Dear colleague,

The viscosity of your no-flow underfill passes through its minimum on the ramp when cure raises the logarithm of the viscosity exactly as fast as heating lowers it. Below I derive this balance, show for first-order cure that it marks one minimum and no other stationary point, and evaluate it for a model resin on your ramp.

## Premises and conventions

$T$ is the absolute temperature, $t$ the time, $R$ the molar gas constant and $\ln$ the natural logarithm. The conversion $a$ runs from 0 (uncured) to 1 (fully cured). I use four premises.

1. The resin is at a uniform temperature that follows the ramp, $T(t)=T_i+bt$, with constant $b>0$.
2. Its viscosity depends on temperature and conversion as
$$\eta=\eta_0\,e^{E/RT}\left(\frac{a_g}{a_g-a}\right)^{n},\qquad 0\le a<a_g ,$$
with constants $\eta_0>0$, $E>0$, $n>0$ and a gel conversion $0<a_g<1$.
3. The conversion is a differentiable function of time.
4. From the section on first-order cure onwards, the conversion starts at $a=0$ when $T=T_i$ and obeys
$$\frac{da}{dt}=k(T)\,(1-a),\qquad k(T)=A\,e^{-E_a/RT},$$
with constants $A>0$ and $E_a>0$.

## The balance

The logarithm is strictly increasing, so $\eta$ and $\ln\eta$ have their minima at the same time. Premise 2 gives
$$\ln\eta=\ln\eta_0+\frac{E}{RT}+n\ln a_g-n\ln(a_g-a).$$

Differentiate with respect to time. The first and third terms are constant. In the second, $dT/dt=b$ by premise 1, so the chain rule gives
$$\frac{d}{dt}\frac{E}{RT}=-\frac{E}{RT^2}\frac{dT}{dt}=-\frac{Eb}{RT^2}.$$
In the fourth, the two minus signs cancel:
$$\frac{d}{dt}\bigl[-n\ln(a_g-a)\bigr]=\frac{n}{a_g-a}\frac{da}{dt}.$$
Together,
$$\frac{d\ln\eta}{dt}=\frac{n}{a_g-a}\frac{da}{dt}-\frac{Eb}{RT^2}.$$

At a minimum inside the time interval this derivative vanishes, so
$$\boxed{\;\frac{n}{a_g-a}\frac{da}{dt}=\frac{Eb}{RT^2}\;}$$

The left side is the relative rate of thickening by cure, and the right side is the relative rate of thinning by heat. Both have the unit of an inverse time. The constant $\eta_0$ has dropped out, so it does not affect where the minimum lies.

Because $da/dt=b\,da/dT$ along the ramp, the same condition reads
$$\frac{n}{a_g-a}\frac{da}{dT}=\frac{E}{RT^2}.$$
In this form the heating rate enters through the curve $a(T)$.

A vanishing derivative identifies a stationary point, which could also be a maximum or an inflection. To decide, define the ratio of thickening to thinning,
$$\rho=\frac{nRT^2}{Eb\,(a_g-a)}\frac{da}{dt}.$$
Dividing the time derivative of $\ln\eta$ by $b$ then gives
$$\frac{d\ln\eta}{dT}=\frac{E}{RT^2}\,(\rho-1).$$
The prefactor is positive. The viscosity therefore falls while $\rho<1$ and rises while $\rho>1$, and a minimum requires $\rho$ to cross 1 from below.

## First-order cure: one crossing

Now use premise 4. Dividing the rate law by $b$ and separating the variables gives
$$\frac{da}{1-a}=\frac{k(T)}{b}\,dT .$$
Integrating from $a=0$ at $T_i$ gives
$$a(T)=1-e^{-X(T)},\qquad X(T)=\frac1b\int_{T_i}^{T}k(T')\,dT'.$$

Since $k$ increases with temperature, $X(T)\ge k(T_i)(T-T_i)/b$. Thus $X$ grows without bound if the ramp is continued, and $a$ rises continuously towards 1. It reaches $a_g<1$ at a finite temperature $T_g$, the gel temperature on this ramp, fixed by
$$X(T_g)=\ln\frac{1}{1-a_g}.$$

Between $T_i$ and $T_g$ the ratio is
$$\rho=\frac{nRT^2k(T)}{Eb}\;\frac{1-a}{a_g-a}.$$

Take its logarithmic derivative factor by factor. The factor $T^2$ contributes $2/T$, and $k$ contributes $E_a/RT^2$. With $da/dT=k(1-a)/b$, the last fraction contributes
$$\left(\frac{1}{a_g-a}-\frac{1}{1-a}\right)\frac{da}{dT}
=\frac{k}{b}\left(\frac{1-a}{a_g-a}-1\right)
=\frac{k}{b}\,\frac{1-a_g}{a_g-a}.$$
Hence
$$\frac{d\ln\rho}{dT}=\frac2T+\frac{E_a}{RT^2}+\frac{k}{b}\,\frac{1-a_g}{a_g-a}>0 .$$

All three terms are positive, so $\rho$ increases strictly up to gelation. As $T$ approaches $T_g$ from below, $a_g-a$ tends to zero while the other factors stay positive and finite, so $\rho$ grows without bound. Two cases follow.

- **If $\rho(T_i)<1$,** continuity gives a crossing $\rho=1$ before gelation, and strict growth makes it unique. The viscosity falls up to this crossing and rises after it. The balance therefore marks the minimum over the whole interval from $T_i$ to $T_g$.
- **If $\rho(T_i)\ge1$,** the viscosity rises from the start, and its lowest value is the initial one.

At the start $a=0$, so the condition for an interior minimum is
$$\frac{nR\,T_i^2\,k(T_i)}{E\,b\,a_g}<1 .$$

## An equation for the temperature of the minimum

Collect the known functions of temperature in
$$q(T)=\frac{nRT^2k(T)}{Eb}.$$
The balance $\rho=1$ becomes $q(1-a)=a_g-a$. Inserting $1-a=e^{-X}$, and hence $a_g-a=e^{-X}-(1-a_g)$, gives
$$\bigl[1-q(T_m)\bigr]\,e^{-X(T_m)}=1-a_g ,$$
where $T_m$ is the temperature of the minimum. The right side is positive, so $q(T_m)<1$. Solving the linear balance for the conversion is then permitted and yields
$$a_m=\frac{a_g-q(T_m)}{1-q(T_m)} .$$

The equation has no further root beyond $T_g$. There $e^{-X}<1-a_g$, and since $q>0$ the left side is smaller than $1-a_g$.

The integral in $X$ can be reduced to a standard function. Put $\theta=E_a/R$ and integrate by parts:
$$\int_{T_i}^{T}e^{-\theta/T'}dT'=\Bigl[T'e^{-\theta/T'}\Bigr]_{T_i}^{T}-\theta\int_{T_i}^{T}\frac{e^{-\theta/T'}}{T'}\,dT'.$$
In the remaining integral substitute $s=\theta/T'$, for which $dT'/T'=-ds/s$. With the exponential integral $E_1(z)=\int_z^\infty e^{-s}s^{-1}ds$ for $z>0$, the result is
$$X(T)=\frac Ab\Bigl[T'e^{-\theta/T'}-\theta E_1(\theta/T')\Bigr]_{T'=T_i}^{T'=T}.$$

The minimum is now the root of one equation in one unknown.

## What a faster ramp does

Keep the resin and the starting temperature fixed, and compare two rates $b_2>b_1$, both with an interior minimum. At any given $T>T_i$ the faster ramp has the smaller $X$, and therefore the smaller conversion. The fraction in $\rho$ increases with conversion, because
$$\frac{\partial}{\partial a}\,\frac{1-a}{a_g-a}=\frac{1-a_g}{(a_g-a)^2}>0 .$$
The faster ramp thus lowers $\rho$ at fixed temperature twice: through the factor $1/b$ and through the smaller conversion.

Let $T_1$ be the temperature of the minimum at rate $b_1$. At rate $b_2$ the ratio at $T_1$ is still below 1. Since $\rho$ increases with temperature, the new minimum lies at a higher temperature.

The minimum is also deeper. At $T_1$ the faster ramp has a lower conversion and hence a lower viscosity than the slower one. Its own minimum cannot exceed its value at $T_1$, so it lies below the minimum of the slower ramp.

## Your ramp, with a model underfill

Take heating at 1 K/s from 300 K to 500 K, on the way to reflow. The resin is a model no-flow underfill with these assumed parameters:

- flow activation energy $E=$ 50 kJ/mol;
- cure activation energy $E_a=$ 80 kJ/mol;
- cure prefactor $A=$ 5 × 10⁶ s⁻¹;
- gel conversion $a_g=$ 0.6;
- viscosity exponent $n=$ 1.5.

The results below belong to this model.

**Is there an interior minimum?** At the start, $\rho(T_i)=$ 2.20 × 10⁻⁶. This is below 1, so the viscosity first falls and one minimum follows before gelation.

**Where is it?** The root of the equation for $T_m$ is
$$T_m=$$ 477.9 K, reached 178 s after the start. At this temperature $q=$ 0.514 and $X=$ 0.195. The conversion is
$a_m=(a_g-q)/(1-q)=$ 0.178, in agreement with $1-e^{-X}$.

**Do the two rates balance?** Thinning by heat proceeds at $Eb/(RT_m^2)=$ 0.0263 s⁻¹. Thickening by cure proceeds at $n\,k(T_m)(1-a_m)/(a_g-a_m)=$ 0.0263 s⁻¹. The two agree, as the balance requires.

Thinning by heat is compared with thickening by cure in the plot, for the model resin heated at 1 K/s from 300 K to 500 K. The thinning rate falls gradually, while the thickening rate is negligible at first and then climbs steeply. The curves cross once, at $T_m$: to the left of the crossing the viscosity falls, to the right it rises.

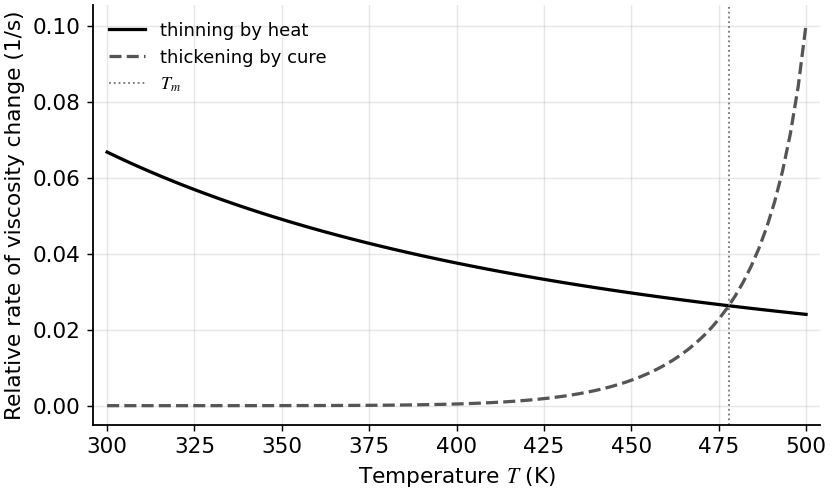

**How low does the viscosity go?** Relative to its starting value,
$$\frac{\eta(T_m)}{\eta(T_i)}=\exp\!\left[\frac ER\left(\frac1{T_m}-\frac1{T_i}\right)\right]\left(\frac{a_g}{a_g-a_m}\right)^n .$$
The temperature factor is 5.75 × 10⁻⁴ and the cure factor is 1.69. Their product is 9.72 × 10⁻⁴.

**What happens by the end of the ramp?** At 500 K the conversion has reached 0.405, and the viscosity is 1.83 times its minimum. If the same ramp were continued, gelation would occur at 513.8 K. The model underfill therefore passes its viscosity minimum within your ramp and is still ungelled when the ramp ends.